# Gaussian width for the next finer grid

I'm estimating the area of a sphere of radius 1, centred on a point of a cubic grid of step $h$. I sum a Gaussian of width $\sigma$ in $W=r^2-1$ over the grid, $r$ being the distance from the centre. The grid's ripple error changes sign as $h$ varies, but I keep $1/h$ a quarter above a whole number, where it peaks positive. Smoothing at fixed width gives a negative bias. At each black dot in panel (b), these leading errors cancel.

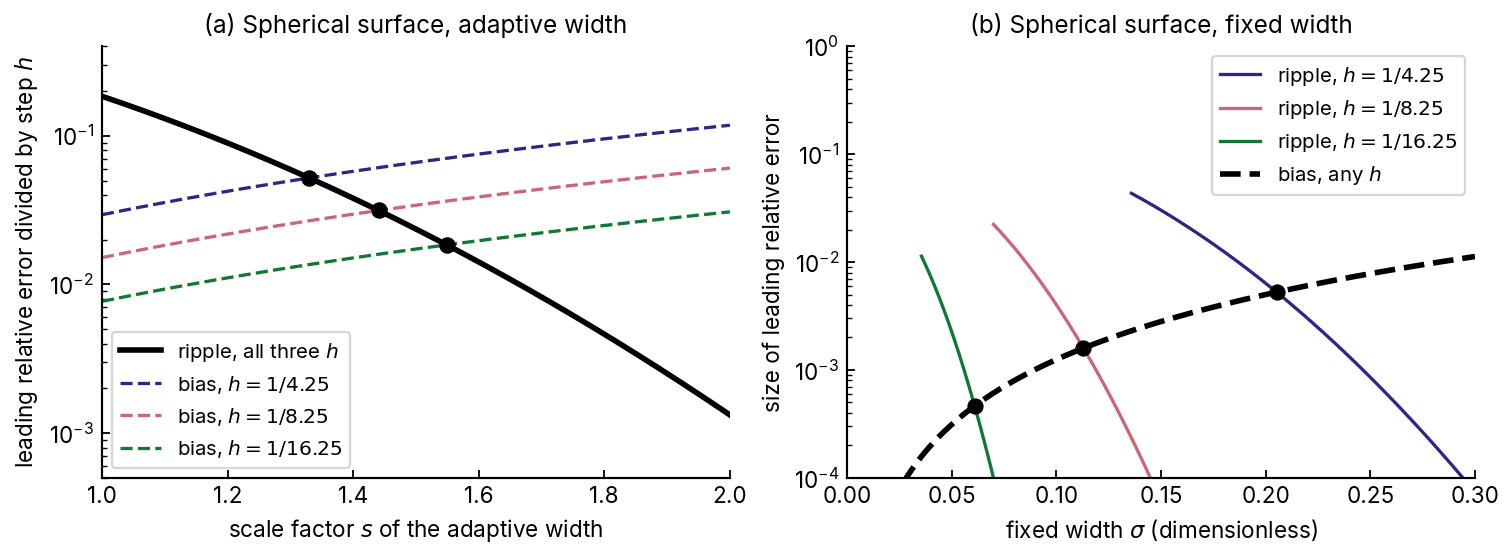

The dots move left as the grid gets finer. I measured their widths in grid steps, $\sigma/h$:

- blue: $0.205\times4.25\approx0.87$
- salmon: $0.113\times8.25\approx0.93$

So $\sigma$ shrinks a little more slowly than $h$. Why?

Suppose $\sigma/h$ stayed at 0.87. Halving $h$ would halve the ripple, but quarter the bias, which goes as $\sigma^2$. The ripple would be left about twice too big. Test: $0.87/8.25\approx0.105$. At that width, the salmon curve is indeed about twice as high as the dashed one. A slightly wider Gaussian closes the gap.

Next, $h=1/32.25$, which isn't drawn. Read the green dot, multiply by 16.25, and add the same increase once more. Dividing by 32.25 gives my forecast for the cancelling width: $\sigma\approx0.033$.